# Bending of the Weibull plot when one layer saturates

If one layer of a gate stack fills with defects long before the other, the Weibull plot of breakdown times bends. We derive this from two cells, then generalise. At each **Predict**, answer before reading on.

## Two cells in a column

Divide the gate into $N$ identical columns of cubic cells. Layer 1 is HfO₂ and layer 2 is the SiO₂ interlayer. The premises are:

- The stress is constant and every cell is intact at $t=0$.
- Cells become defective independently and stay defective.
- A column conducts when all its cells are defective. Paths between columns are excluded.
- The device fails when its first column conducts.

A cell in layer $i$ is defective with probability

$$p_i=1-e^{-x_i},\qquad x_i=(t/T_i)^{a_i},$$

where $T_i$ and $a_i$ are positive constants. We assume $T_1\ll T_2$, so the HfO₂ fills first.

With $F$ the failed fraction of devices, the Weibull plot shows the weibit $W=\ln[-\ln(1-F)]$ against $\ln t$. Its local slope is $\beta=dW/d\ln t$.

The smallest model has one cell per layer and $a_1=a_2=1$. Write $u=t/T_1$ and $r=T_1/T_2$.

**Predict.** What is the probability $S$ that a column still insulates?

It conducts with probability $\lambda=p_1p_2$, so

$$S=1-\lambda=e^{-u}+e^{-ru}-e^{-(1+r)u}.$$

The device survives if all columns do, so $1-F=S^N$. Taking logarithms and differentiating gives

$$W=\ln N+\ln(-\ln S),\tag{1}$$

$$\beta=\frac{u\left[e^{-u}+re^{-ru}-(1+r)e^{-(1+r)u}\right]}{-S\ln S}.\tag{2}$$

## The bend

**Predict.** What happens to the slope once $p_1$ approaches 1?

Let $r\to0$ at fixed $u$. Then $p_2/r\to u$ and $(-\ln S)/\lambda\to1$, so

$$W-\ln(Nr)\to\ln u+\ln(1-e^{-u}).\tag{3}$$

This limiting curve has the slope

$$\beta=1+g(u),\qquad g(u)=\frac{u}{e^u-1}.$$

The derivative of $g$ has the sign of $1-u-e^{-u}$, which is negative for $u>0$. Thus $g$ falls steadily from 1 to 0, and **the slope falls from 2 to 1**. Early on, each cell contributes a factor proportional to $t$ to $\lambda$. Once the HfO₂ cell saturates, its factor is 1 and the interlayer's factor remains.

**Predict.** Where do the two asymptotes meet? Does the curve pass through that point?

For small and large $u$, equation (3) gives

$$W_{\rm early}=\ln(Nr)+2\ln u,\qquad W_{\rm late}=\ln(Nr)+\ln u.$$

The lines meet at $t=T_1$, at the weibit $W^*=\ln N+\ln(T_1/T_2)$. The limiting curve passes below this corner by $\Delta=-\ln(1-e^{-1})=$ 0.459, with slope $1+1/(e-1)=$ 1.58.

## With numbers

Assume a cell edge of 1 nm, so that a 1 nm HfO₂ film and a 1 nm interlayer hold one cell each. Assume also $T_1=$ 10 s and $T_2=$ 10⁵ s. The results below belong to this model.

A gate of 1000 nm² has $N=$ 1000 columns and $W^*=$ -2.30. The table lists the early asymptote for $t<T_1$ and the late one from $T_1$ on.

| $t$ (s) | $W$ from (1) | Asymptote | $\beta$ from (2) | $1+g(u)$ |
|---|---|---|---|---|
| 0.100 | -11.52 | -11.51 | 1.995 | 1.995 |
| 1 | -6.96 | -6.91 | 1.951 | 1.951 |
| 10 | -2.76 | -2.30 | 1.582 | 1.582 |
| 100 | 0 | 0 | 1.000 | 1.000 |
| 1000 | 2.30 | 2.30 | 1.000 | 1.000 |

**Predict.** Enlarge the gate to 10⁶ nm². Does the bend move in time? Does the slope at $W=0$ change?

In (1), $N$ enters as the additive term $\ln N$. The curve shifts upward, and the corner stays at $T_1$ while rising to $W^*=$ 4.61. The small gate reaches $W=0$ after the bend, at 100 s, with slope 1.00. The large gate reaches it before the bend, at 1.03 s, with slope 1.95. The same stack therefore has an area-dependent slope at a fixed failed fraction.

The shift by $\ln N$ in (1) is seen in the plot of $W$ against $t$ for the gates of 1000 nm² and 10⁶ nm², both with $T_1=$ 10 s and $T_2=$ 10⁵ s. Each curve bends from slope 2 to slope 1 and passes 0.459 below the corner of its asymptotes at $t=T_1$. The line $W=0$ cuts the large gate's curve on its steep part and the small gate's on its shallow part.

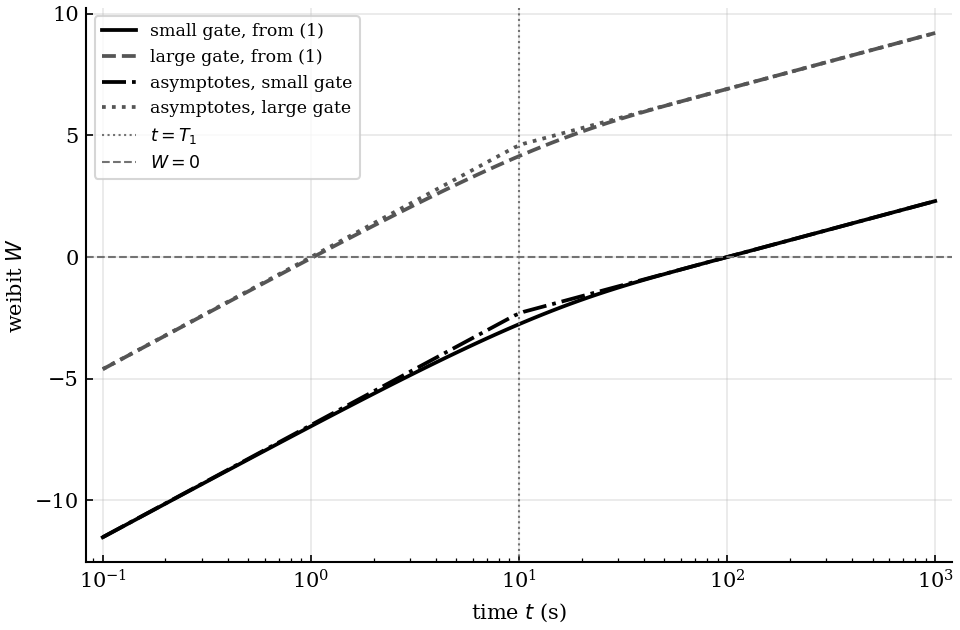

## The general statement

Now allow $n_i\ge1$ cells in layer $i$ and any positive $a_i$, so that $\lambda=p_1^{n_1}p_2^{n_2}$. Equation (1) still holds with $S=1-\lambda$.

**Predict.** What replaces the slopes 2 and 1?

Since $d\ln p_i/d\ln t=a_i\,g(x_i)$,

$$\beta=\left[a_1n_1\,g(x_1)+a_2n_2\,g(x_2)\right]\frac{\lambda}{-(1-\lambda)\ln(1-\lambda)}.\tag{4}$$

Take $x_2\ll1$. Because $\lambda\le p_2\le x_2$, the last factor tends to 1. Also $g(x_2)\to1$ and $p_2/x_2\to1$, leaving

$$W\simeq\ln N+n_1\ln p_1+a_2n_2\ln(t/T_2).$$

For $t\ll T_1$, in the sense $x_1\ll1$, we have $p_1\simeq x_1$. For $T_1\ll t\ll T_2$, in the sense $x_1\gg1$ with $x_2\ll1$, we have $p_1\simeq1$. Hence

$$W_{\rm early}=\ln N+a_1n_1\ln(t/T_1)+a_2n_2\ln(t/T_2),$$

$$W_{\rm late}=\ln N+a_2n_2\ln(t/T_2).$$

**The slope falls from $a_1n_1+a_2n_2$ to $a_2n_2$.** The lines differ by $a_1n_1\ln(t/T_1)$, so they meet at $t=T_1$, at

$$\boxed{W^*=\ln N+a_2n_2\ln(T_1/T_2).}$$

For $(T_1/T_2)^{a_2}\ll1$ the curve passes $n_1\Delta$ below the corner. Setting $n_i=a_i=1$ recovers the two-cell slopes, corner and gap.

**Predict.** Keep the small gate, the cell edge and both time constants. Thicken the HfO₂ to 2 nm and assume $a_1=$ 0.8 and $a_2=$ 0.6. Find the limiting slopes, the corner and the gap.

Now $n_1=2$ and $n_2=1$. The limiting slopes are 2.20 and 0.60, while (4) gives 2.18 at 0.100 s and 0.60 at 300 s. The corner lies at $W^*=$ 1.38. The predicted gap is $2\Delta=$ 0.917, and (1) gives 0.919.